# Optimum segmentation of a hierarchical bitline

**Student:** A DRAM cell is read by letting it share charge with its bitline. If long bitlines spoil the signal, why not cut the line into as many pieces as possible?

**Lecturer:** Each piece needs a switch, and each switch loads the line that joins the pieces. The optimum balances the two. Let me fix the circuit first.

- $M$ cells share one copper global bitline through $s$ tungsten local segments. Each segment carries $M/s$ cells and has its own switch to the global line.
- During a read, the switch of the addressed segment conducts and the other $s-1$ switches are off. The unaddressed segments are held at fixed potentials.
- All capacitances are independent of voltage, and nothing leaks.
- The storage node has no direct capacitance to the bitline. The wires of the global line and of the local segments have none between them either.

**Student:** And which capacitances do you count?

**Lecturer:** Those between the connected line and conductors at fixed potential. There are three groups.

1. **Local part.** Each cell adds $c_l$ to its segment, through its length of wire and its access transistor. All segments together have $C_l = Mc_l$. The addressed one has $(M/s)\,c_l = C_l/s$.
2. **Switch part.** Each of the $s$ switches adds $C_j$ to the global line, whether or not its segment is addressed. This gives $sC_j$.
3. **Fixed part.** $C_g$ collects everything that does not depend on $s$: the global wire, the input of the sense amplifier, the local side of the one conducting switch, and any difference between a conducting switch and an off switch.

These capacitances are in parallel, because the addressed segment and the global line end at the same potential. The cell therefore sees

$$C(s) = C_g + \frac{C_l}{s} + sC_j .$$

**Student:** You put the global wire in the fixed part. But switches take room. More switches make the array longer, and the global wire with it.

**Lecturer:** Suppose each switch lengthens the global wire by $g$, and the wire has capacitance $c_w$ per length. The extra capacitance is $s\,c_w g$, which is proportional to $s$. It belongs in $C_j$, which I define as the whole global-line loading per switch. The form of $C(s)$ is unchanged.

**Student:** Why should all segments be equally long?

**Lecturer:** The array has to read its worst cell. Let the segments carry $n_1,\dots,n_s$ cells with $\sum_i n_i = M$. The largest $n_i$ cannot be below the mean $M/s$. A cell on the largest segment thus sees at least $C_g + C_l/s + sC_j$, and equal segments reach this bound.

## From capacitance to signal

**Student:** So far you have a capacitance. The amplifier needs a voltage.

**Lecturer:** Before the read, the addressed segment and the global line are connected and precharged to $V_P$. The storage node, with capacitance $C_S$, sits at $V_S$. Voltages are measured from ground. I take the gate edges after precharge to put no net charge on these nodes. The charges are

$$Q_S = C_S V_S + q_S, \qquad Q_L = C V_P + q_L ,$$

where $q_S$ and $q_L$ are constants set by the fixed potentials of the surrounding conductors.

The access transistor then connects the two nodes, and we wait until the current has died out. Both are then at one voltage $V_F$. No charge has left the pair, so

$$C_S V_S + q_S + C V_P + q_L = (C_S + C)V_F + q_S + q_L .$$

The constants cancel. Solving for $V_F$ and subtracting $V_P$ gives the signal

$$\Delta V = V_F - V_P = \frac{C_S V_S + C V_P}{C_S + C} - V_P = (V_S - V_P)\,\frac{C_S}{C_S + C} .$$

A positive $\Delta V$ means that the bitline rises.

**Student:** I don't see tungsten or copper in that formula. Surely the resistance of the lines matters?

**Lecturer:** Not for the settled signal. A resistor without current has no voltage drop, so every connected node reaches $V_F$. You can check this with one lumped resistance $R$ between the cell and a line of capacitance $C$. The voltage across $R$ starts at $V_S - V_P$ and decays with the time constant of $R$ and the two capacitances in series:

$$I(t) = \frac{V_S - V_P}{R}\,e^{-t/\tau}, \qquad \tau = R\,\frac{C_S C}{C_S + C} .$$

The charge delivered to the line, divided by $C$, is

$$\frac{1}{C}\int_0^\infty I\,dt = \frac{(V_S - V_P)\,\tau}{RC} = (V_S - V_P)\,\frac{C_S}{C_S + C} .$$

The resistance sets $\tau$ and drops out of the final voltage. The metals' wires enter the settled signal through their capacitances.

**Student:** Then the best $s$ is the one with the smallest $C$, whatever $C_S$ is?

**Lecturer:** Yes, as long as $C_S$, $V_S$ and $V_P$ do not depend on $s$. The factor $C_S/(C_S + C)$ falls as $C$ grows, because $C$ stands in the denominator alone. Maximising $|\Delta V|$ and minimising $C(s)$ are therefore the same problem. This holds for a stored high level and for a stored low level, since the sign of $V_S - V_P$ plays no part.

## The minimum

**Student:** So differentiate and set the result to zero. But how do I know that this isn't a maximum, or a minimum in its neighbourhood alone?

**Lecturer:** Complete the square instead. Treat $s$ as a positive real number for now. Since

$$\left(\sqrt{\frac{C_l}{s}} - \sqrt{sC_j}\right)^2 = \frac{C_l}{s} + sC_j - 2\sqrt{C_l C_j} ,$$

we can write

$$C(s) = C_g + 2\sqrt{C_l C_j} + \left(\sqrt{\frac{C_l}{s}} - \sqrt{sC_j}\right)^2 .$$

The first two terms do not contain $s$. The square is never negative, and it vanishes when $C_l/s = sC_j$. Hence the minimum over all positive $s$ is at

$$\boxed{\,s_0 = \sqrt{\frac{C_l}{C_j}}\,, \qquad C(s_0) = C_g + 2\sqrt{C_l C_j}\,}$$

The derivative agrees: $C'(s) = -C_l/s^2 + C_j$ vanishes at the same $s_0$.

At the optimum the addressed segment and the set of switches contribute equally, $\sqrt{C_l C_j}$ each. The largest signal is

$$|\Delta V|_{\max} = |V_S - V_P|\,\frac{C_S}{C_S + C_g + 2\sqrt{C_l C_j}} .$$

**Student:** The global wire is part of $C_g$. Shouldn't a heavier global wire call for a different number of segments?

**Lecturer:** A part that is independent of $s$ raises $C(s)$ by the same amount for every $s$. It lowers the signal and leaves $s_0$ where it is.

**Student:** Then once I know the best number of cells per segment, I can keep it for an array of any size.

**Lecturer:** Try it. With $C_l = Mc_l$, the number of cells per segment at the optimum is

$$\frac{M}{s_0} = M\sqrt{\frac{C_j}{Mc_l}} = \sqrt{\frac{MC_j}{c_l}} .$$

At fixed $c_l$ and $C_j$ it grows as $\sqrt{M}$, and so does $s_0$. Four times as many cells call for twice as many segments, each twice as long.

## Whole numbers of segments

**Student:** I can't build a fractional number of segments. Do I round $s_0$ to the nearest number I can build?

**Lecturer:** Compare two candidates $a < b$ directly:

$$C(b) - C(a) = C_l\left(\frac1b - \frac1a\right) + (b-a)C_j = (b-a)\left(C_j - \frac{C_l}{ab}\right) .$$

The factor $b-a$ is positive. So the smaller number $a$ wins if $ab > C_l/C_j = s_0^2$, and the larger number $b$ wins if $ab < s_0^2$. At equality they tie. The dividing line is thus the geometric mean: compare $s_0$ with $\sqrt{ab}$, not with $(a+b)/2$.

**Student:** What if $s_0$ comes out below one, or above the number of cells?

**Lecturer:** The same rule settles it. If $s_0 < 1$, every pair $1 \le a < b$ has $ab > s_0^2$, so the smaller number wins each time and $s = 1$ is best. If $s_0 > M$, every pair $a < b \le M$ has $ab < s_0^2$, and $s = M$ is best. The boxed optimum lies in the allowed range when $1 \le s_0 \le M$, that is, when $C_j \le C_l \le M^2 C_j$.

## Is the hierarchy worth having?

**Student:** You have found the best hierarchical bitline. Perhaps a plain line without any switches beats it.

**Lecturer:** Then we need one more comparison. Split the fixed part as $C_g = C_a + C_h$. Here $C_a$ is the input of the sense amplifier, which a plain line needs too. The rest, $C_h$, is there because of the hierarchy. A plain tungsten line with all $M$ cells on the same amplifier has capacitance $C_a + C_l$. The optimum hierarchy gives the larger signal if

$$C_a + C_h + 2\sqrt{C_l C_j} < C_a + C_l .$$

Cancel $C_a$ and add $C_j$ to both sides. After rearrangement this reads

$$\left(\sqrt{C_l} - \sqrt{C_j}\right)^2 > C_h + C_j .$$

For $s_0 \ge 1$ the bracket is not negative, so we may take the root:

$$\sqrt{C_l} > \sqrt{C_j} + \sqrt{C_j + C_h} .$$

**Student:** So here the global wire does matter.

**Lecturer:** Yes. Its part that is independent of $s$ has no say in how many segments are best, but it enters $C_h$ and so helps decide whether to segment at all.

## A numerical illustration

**Student:** Give me a case where rounding to the nearest number would mislead me.

**Lecturer:** Take a model embedded DRAM with tungsten local lines and a copper global line. There are 512 cells, a stored high level of 1 V and a precharge of 0.5 V. The capacitances are assumed parameters of the model:

- $c_l$ = 0.13 fF per cell, assumed
- $C_j$ = 0.5 fF per switch, assumed
- $C_a$ = 5 fF for the amplifier input, assumed
- $C_h$ = 16 fF for the fixed part of the hierarchy, assumed
- $C_S$ = 10 fF for the storage node, assumed

The total local capacitance is $C_l = Mc_l$ = 66.6 fF, and $C_g = C_a + C_h$ = 21 fF. Then $C_l/C_j$ = 133, and its root is $s_0$ = 11.5. The minimum capacitance for real $s$ is 32.5 fF.

The capacitance $C(s)$ and its local and switch parts are plotted against the number of segments, treated as a real number, with $C_l$ = 66.6 fF, $C_j$ = 0.5 fF and $C_g$ = 21 fF held fixed. The local part falls and the switch part rises. They cross at $s_0$, where the total has its minimum.

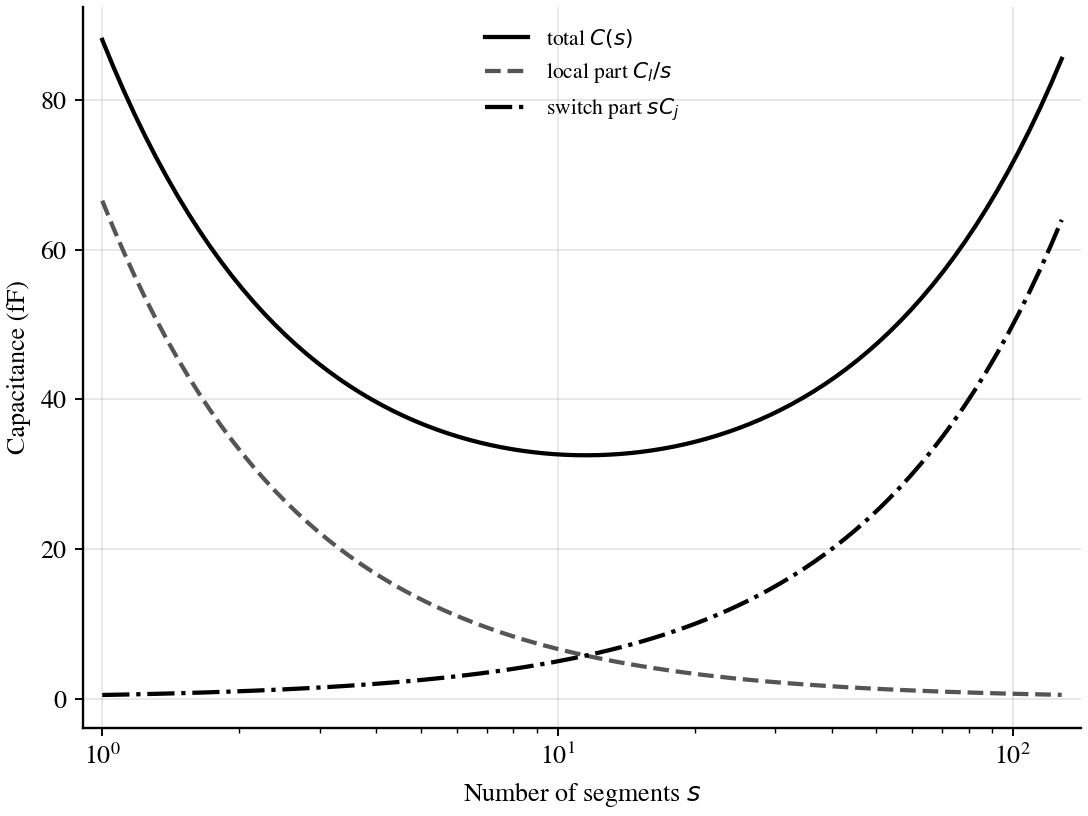

**Student:** With equal segments, $s$ has to divide the number of cells. That leaves powers of two. The optimum is closer to 8 than to 16, so I would take 8.

**Lecturer:** Use the product rule. For 8 and 16 the product is 128, which is below $C_l/C_j$, so 16 wins. For 16 and 32 the product is 512, which is above it, so 16 wins again. Products of neighbouring powers of two grow with $s$. Hence $C$ falls at each doubling up to 16 and rises at each doubling after it. The numbers confirm the order:

| Bitline | Cells per segment | Capacitance (fF) | Signal (mV) |
|---|---|---|---|
| $s = 8$ | 64 | 33.32 | 115.4 |
| $s = 16$ | 32 | 33.16 | 115.8 |
| $s = 32$ | 16 | 39.08 | 101.9 |
| plain line | 512 | 71.56 | 61.30 |

**Student:** And the test for having a hierarchy at all?

**Lecturer:** With these parameters the optimum hierarchy beats the plain line once $C_l$ exceeds $(\sqrt{C_j} + \sqrt{C_j + C_h})^2$ = 22.7 fF. The model's $C_l$ lies above that threshold. The design to build from these premises has 16 segments of 32 cells, and its signal is 1.89 times that of the plain line.